# Finite-strain stress and elastic coefficients under pressure

**The claim.** A cubic crystal is held at hydrostatic pressure $P$. With $\eta$ the Lagrangian strain measured from that compressed state and $C$ the second $\eta$ derivatives of the energy per volume,

$$\sigma=\frac{F S F^{T}}{\det F},\qquad S=\frac{1}{\Omega_0}\frac{\partial E}{\partial\eta},$$

$$B_{11}=C_{11}-P,\quad B_{12}=C_{12}+P,\quad B_{44}=C_{44}-P,\quad K=\tfrac13(C_{11}+2C_{12}+P).$$

The $B$ relate the change of Cauchy stress to a small strain, and $K=-\Omega\,dP/d\Omega$. The comments below supply the steps.

**On the words "reference state".** The reference is the crystal already at pressure $P$, with cell volume $\Omega_0$ at that pressure. A homogeneous deformation takes each lattice vector $\mathbf r$ to $F\mathbf r$, with $J=\det F>0$ and $\Omega=J\Omega_0$. Tensile stress is positive, so the reference has $\sigma=-P\mathbf 1$. Repeated Cartesian indices are summed.

$E$ is the energy per cell, taken as a smooth function of $F$. In a lattice with one atom per primitive cell, $F$ fixes all atomic positions. With more atoms per cell, $E$ is understood as minimised over the internal positions at each $F$. The Helmholtz energy at fixed temperature may replace $E$ throughout, because the derivation uses smoothness, rotational invariance and the equality of $dE$ with reversible work, and all three carry over.

**On "E depends on F through η".** Energy is unchanged by a rigid rotation $R$, so $E(RF)=E(F)$. The polar decomposition gives $F=RU$ with $U=(F^TF)^{1/2}$, hence $E(F)=E(U)$. Define

$$\eta=\tfrac12(F^TF-\mathbf 1).$$

Then $U=(\mathbf 1+2\eta)^{1/2}$, and $E$ is a function of $\eta$. The rotation has dropped out at finite strain, before any expansion.

**On differentiating by a symmetric tensor.** The components $\eta_{23}$ and $\eta_{32}$ are equal, which invites a factor of two. The convention here is that $S$ is the symmetric tensor for which

$$dE=\Omega_0\,S_{ij}\,d\eta_{ij},$$

with all nine terms in the sum. Varying $\eta_{23}=\eta_{32}$ together therefore gives $2\Omega_0S_{23}$. In Voigt form the shear variable is $2\eta_{23}$, and $C_{44}$ is the second derivative of $E/\Omega_0$ with respect to $2\eta_{23}$.

For a cubic reference with axes along the cube edges, the expansion to second order is

$$\frac{E}{\Omega_0}=\frac{E_0}{\Omega_0}-P\,\mathrm{tr}\,\eta+\tfrac12C_{11}(\eta_{11}^2+\eta_{22}^2+\eta_{33}^2)+C_{12}(\eta_{11}\eta_{22}+\eta_{22}\eta_{33}+\eta_{33}\eta_{11})+2C_{44}(\eta_{23}^2+\eta_{31}^2+\eta_{12}^2).$$

Its derivatives are

$$S_{11}=-P+C_{11}\eta_{11}+C_{12}(\eta_{22}+\eta_{33}),\qquad S_{23}=2C_{44}\eta_{23},$$

and their cyclic partners. The linear coefficient is $-P$ because $S=\sigma$ at $F=\mathbf 1$, as the stress formula derived next shows.

**On the work done by Cauchy stress.** Let a deformed homogeneous block of volume $V$ undergo a further small displacement $\delta u_i=\delta L_{ik}x_k$, where $\delta L=\delta F\,F^{-1}$. The traction on a surface with outward normal $\mathbf n$ is $\sigma_{ij}n_j$. For uniform $\sigma$, Gauss's theorem gives the work

$$\oint\sigma_{ij}n_j\,\delta L_{ik}x_k\,dA=\sigma_{ij}\,\delta L_{ik}\int\frac{\partial x_k}{\partial x_j}\,dV=V\sigma_{ij}\,\delta L_{ij}.$$

The energy of the block is taken as the number of cells times $E$, so per cell

$$dE=\Omega\,\sigma_{ij}\,\delta L_{ij}.$$

The volume here is the current one, $\Omega$, whereas the definition of $S$ contains $\Omega_0$. This is the origin of the determinant.

**On "σ = F S Fᵀ/det F".** Insert $\delta F=\delta L\,F$ into the variation of $\eta$:

$$\delta\eta=\tfrac12(\delta F^TF+F^T\delta F)=F^T\,\tfrac12(\delta L+\delta L^T)\,F.$$

The definition of $S$ and the cyclic property of the trace then give

$$dE=\Omega_0\,\mathrm{tr}(S\,\delta\eta)=\Omega_0\,\mathrm{tr}\!\left[FSF^T\,\tfrac12(\delta L+\delta L^T)\right]=\Omega_0\,\mathrm{tr}(FSF^T\,\delta L).$$

The last equality holds because $FSF^T$ is symmetric. Comparing with the work expression for arbitrary $\delta L$ yields

$$\sigma=\frac{\Omega_0}{\Omega}FSF^T=\frac{FSF^T}{J}.$$

The symmetry of $\sigma$ comes out as a result: it follows from rotational invariance through $\eta$. No small-strain assumption has entered.

**On the linear step.** Write $F=\mathbf 1+u$ and $\varepsilon=\frac12(u+u^T)$. To first order in $u$,

$$\eta=\varepsilon,\qquad J^{-1}=1-\mathrm{tr}\,\varepsilon,\qquad S=-P\mathbf 1+C\!:\!\varepsilon,$$

where $(C\!:\!\varepsilon)_{ij}=C_{ijkl}\varepsilon_{kl}$. Multiply out the stress formula and keep first-order terms:

$$\sigma=(1-\mathrm{tr}\,\varepsilon)(\mathbf 1+u)(-P\mathbf 1+C\!:\!\varepsilon)(\mathbf 1+u^T)$$

$$\phantom{\sigma}=-P\mathbf 1+C\!:\!\varepsilon-2P\varepsilon+P(\mathrm{tr}\,\varepsilon)\mathbf 1.$$

The term $-2P\varepsilon$ comes from the two outer factors $F$ and $F^T$. The term $+P\,\mathrm{tr}\,\varepsilon$ comes from the change of volume. In components,

$$\sigma_{ij}+P\delta_{ij}=B_{ijkl}\varepsilon_{kl},$$

$$B_{ijkl}=C_{ijkl}-P(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}-\delta_{ij}\delta_{kl}).$$

Exchanging the pair $ij$ with $kl$ leaves $B$ unchanged, so $B$ has the same index symmetries as $C$.

**On a deformation that is not symmetric.** A pure infinitesimal rotation has $u=\omega$ with $\omega^T=-\omega$. For a general initial stress $\sigma_0$, the first-order change is $\omega\sigma_0+\sigma_0\omega^T=\omega\sigma_0-\sigma_0\omega$. This commutator vanishes for $\sigma_0=-P\mathbf 1$. Under hydrostatic pressure, the simple shear $u_{12}=\gamma$, $u_{21}=0$ therefore gives the same first-order stress as the symmetric shear $u_{12}=u_{21}=\gamma/2$.

**On reading off the three coefficients.** Take $\varepsilon_{11}=e$ with all other components zero. The tensor equation gives

$$\sigma_{11}+P=(C_{11}-2P+P)e=(C_{11}-P)e,$$

$$\sigma_{22}+P=(C_{12}+P)e.$$

In the first line the outer factors and the volume factor oppose each other. In the second line only the volume factor contributes. Now take $\varepsilon_{23}=\varepsilon_{32}=\gamma/2$. The trace is zero, and

$$\sigma_{23}=C_{44}\gamma-2P\,\frac{\gamma}{2}=(C_{44}-P)\gamma.$$

These are $B_{11}$, $B_{12}$ and $B_{44}$.

**On the lone +P in the bulk modulus.** Uniform dilation has $\varepsilon_{11}=\varepsilon_{22}=\varepsilon_{33}=e$ and $d\Omega/\Omega=3e$. The pressure changes by $-(B_{11}+2B_{12})e$, hence

$$K=\frac{B_{11}+2B_{12}}{3}=\frac{(C_{11}-P)+2(C_{12}+P)}{3}=\frac{C_{11}+2C_{12}+P}{3}.$$

A direct route confirms the sign. For $F=\lambda\mathbf 1$, $\eta=\frac12(\lambda^2-1)\mathbf 1$ and $S=s\mathbf 1$. The current pressure is $p=-\lambda^2s/\lambda^3=-s/\lambda$. At $\lambda=1$ we have $s=-P$ and $ds/d\lambda=C_{11}+2C_{12}$, so

$$K=-\frac{\lambda}{3}\frac{dp}{d\lambda}\bigg|_{\lambda=1}=\frac13\left(\frac{ds}{d\lambda}-s\right)=\frac{C_{11}+2C_{12}+P}{3}.$$

**On fitting energy against ε instead of η.** For symmetric $F=\mathbf 1+\varepsilon$, the exact relation is $\eta=\varepsilon+\frac12\varepsilon^2$. The linear energy term $-P\,\mathrm{tr}\,\eta$ thus contributes $-\frac12P\,\mathrm{tr}\,\varepsilon^2$ at second order. The second derivatives of $E/\Omega_0$ with respect to $\varepsilon_{11}$ twice, to $\varepsilon_{11}$ and $\varepsilon_{22}$, and to $\gamma=2\varepsilon_{23}$ twice are

$$C_{11}-P,\qquad C_{12},\qquad C_{44}-\tfrac12P.$$

For the shear entry, $\mathrm{tr}\,\varepsilon^2=\gamma^2/2$, which produces the half. This set is neither $C$ nor $B$ when $P\neq0$. An energy curvature therefore needs its strain variable stated.

**On why enthalpy removes the ambiguity.** At fixed external pressure, let $H=E+P\Omega$. Since $d\Omega=\Omega\,\mathrm{tr}\,\delta L$,

$$dH=\Omega_0J\,\mathrm{tr}\!\left[(\sigma+P\mathbf 1)\,\delta L\right].$$

The bracket contains $\sigma+P\mathbf 1=B\!:\!\varepsilon$, which is already first order. The factors $J$ and $\delta L$ may then be replaced by $1$ and $d\varepsilon$ at leading order. Integration, using the pair symmetry of $B$, gives

$$\frac{H-H_0}{\Omega_0}=\tfrac12\,\varepsilon_{ij}B_{ijkl}\varepsilon_{kl}+O(\varepsilon^3).$$

The second derivatives of $H/\Omega_0$ are the stress-strain coefficients. Replacing $\varepsilon$ by $\eta$ changes the variable at second order. That change would multiply the first derivative of $H$, which is zero at the reference, so the curvature of $H$ is the same in both variables.

**On "volume-conserving" strains.** If $J=1$ along the whole path, $E$ and $H$ differ by a constant, and the energy curvature along the path at the reference equals that given by $B$. For $F=\mathrm{diag}(e^{t},e^{-t},1)$ the determinant is 1 at every $t$, and

$$\eta_{11}+\eta_{22}=\cosh 2t-1=2t^2+O(t^4),$$

$$\frac{E-E_0}{\Omega_0}=(C_{11}-C_{12}-2P)t^2+O(t^3)=(B_{11}-B_{12})t^2+O(t^3).$$

For $F=\mathrm{diag}(1+t,1-t,1)$, however, $J=1-t^2$ and $\eta_{11}+\eta_{22}=t^2$. The coefficient of $t^2$ becomes $C_{11}-C_{12}-P$, which exceeds $B_{11}-B_{12}$ by $P$. Conservation of volume to first order is insufficient, because the pressure multiplies the second-order volume change.

**On stability under load.** With $\varepsilon_i=\varepsilon_{ii}$ (no sum) and $\gamma_4,\gamma_5,\gamma_6$ the doubled shear components, the quadratic form is

$$\frac{B_{11}+2B_{12}}{6}(\varepsilon_1+\varepsilon_2+\varepsilon_3)^2+\frac{B_{11}-B_{12}}{6}\left[(\varepsilon_1-\varepsilon_2)^2+(\varepsilon_2-\varepsilon_3)^2+(\varepsilon_3-\varepsilon_1)^2\right]+\frac{B_{44}}{2}(\gamma_4^2+\gamma_5^2+\gamma_6^2).$$

Dilation, volume-conserving normal strain and shear can each be applied separately, so the form is positive definite exactly when

$$C_{11}+2C_{12}+P>0,\qquad C_{11}-C_{12}-2P>0,\qquad C_{44}-P>0.$$

The reference is then a strict local minimum of $H$ against homogeneous strain at fixed $P$.

**On derivatives taken from the uncompressed crystal.** Suppose the compressed reference is obtained from an unstressed cell of volume $\Omega_u$ by $\lambda\mathbf 1$. A further deformation $F$ gives the total deformation $\lambda F$ and the strain

$$\eta'=\tfrac12(\lambda^2F^TF-\mathbf 1)=\tfrac12(\lambda^2-1)\mathbf 1+\lambda^2\eta.$$

Each $\eta$ derivative therefore equals $\lambda^2$ times an $\eta'$ derivative, while $\Omega_0=\lambda^3\Omega_u$. If $C'$ denotes second $\eta'$ derivatives per volume $\Omega_u$, evaluated at the compressed state, then

$$C=\frac{\lambda^4}{\lambda^3}C'=\lambda C'.$$

The formulas for $B$ require $C$. Values of $C'$ must first be multiplied by $\lambda$.

**Numerical illustration: a model of bcc Ta at 50 GPa.** Compiled room-temperature values for bcc Ta, listed by D. N. Blaschke, are $C_{11}=$ 260.2 GPa, $C_{12}=$ 154.4 GPa and $C_{44}=$ 82.55 GPa. The model takes them as its coefficients at $P=0$, where $B=C$. It assumes that $C_{11}$, $C_{12}$ and $C_{44}$, each referred to the crystal at the current pressure, rise linearly with $P$, with assumed slopes 6, 2 and 2. The results at high pressure belong to this model.

For example, $C_{11}=$ 260.2 + 6 × 50 = 560.2 GPa, and $B_{11}=$ 560.2 − 50 = 510.2 GPa. All three sets of second derivatives, in GPa, are:

| Index | $C$: energy in $\eta$ | Energy in $\varepsilon$ | $B$: stress-strain |
|---|---|---|---|
| 11 | 560.2 | 510.2 | 510.2 |
| 12 | 254.4 | 254.4 | 304.4 |
| 44 | 182.6 | 157.6 | 132.6 |

The bulk modulus is $K=(C_{11}+2C_{12}+P)/3=$ 373.0 GPa. Omitting the last $P$ would give 356.3 GPa, too low by $P/3=$ 16.7 GPa.

The three shear coefficients coincide at zero pressure and fan out as $P$ rises, with the energy curvature in $\varepsilon$ always midway between $C_{44}$ and $B_{44}$. They are plotted against pressure for the model of Ta, with the zero-pressure value 82.55 GPa and the slope 2 of $C_{44}$ held fixed.

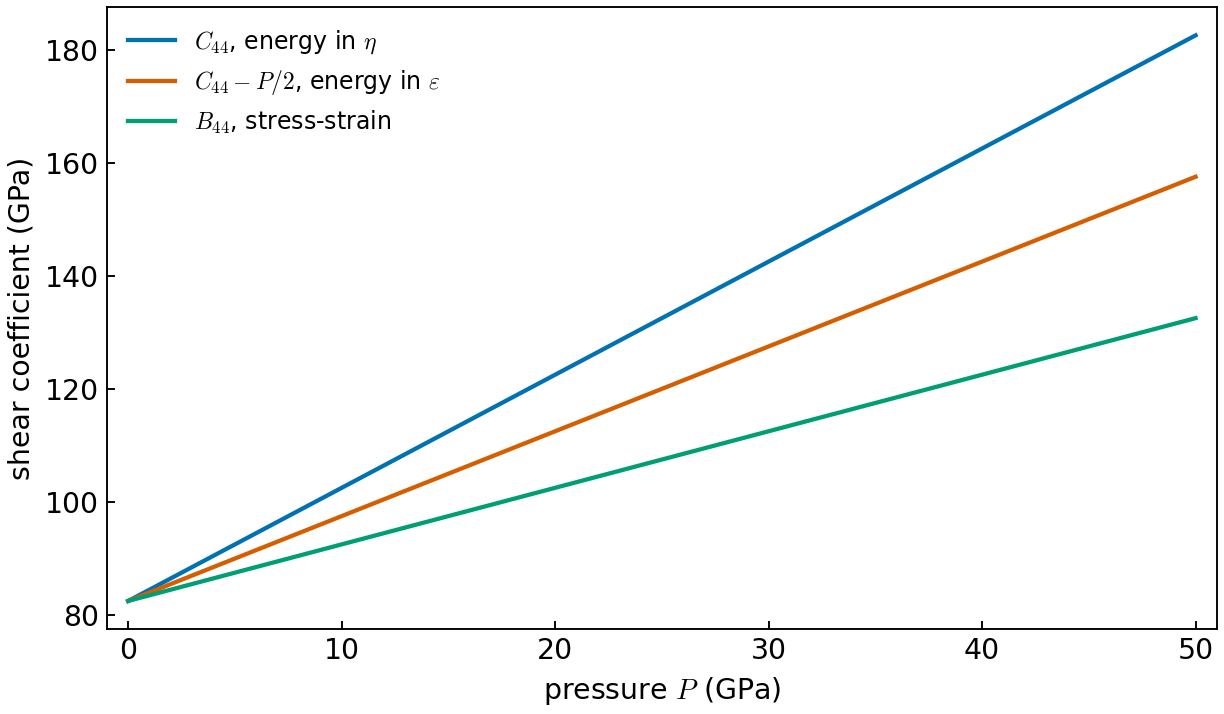

The linear slopes also give $K=K_0+kP$, with $K_0=$ 189.7 GPa and $k=$ (6 + 2 × 2 + 1)/3 = 3.67. Integrating $d\ln\Omega/dP=-1/K$ from zero pressure yields

$$\lambda=\left(\frac{\Omega_0}{\Omega_u}\right)^{1/3}=\left(1+\frac{kP}{K_0}\right)^{-1/(3k)},$$

which equals 0.9404. Derivatives referred to the uncompressed cell would thus read $C'_{11}=C_{11}/\lambda=$ 595.7 GPa.

For stability, $B_{11}-B_{12}=$ 205.8 GPa, while $B_{44}$ and $K$ are positive as listed. All three conditions hold, so the model crystal is stable against small homogeneous strain at this pressure.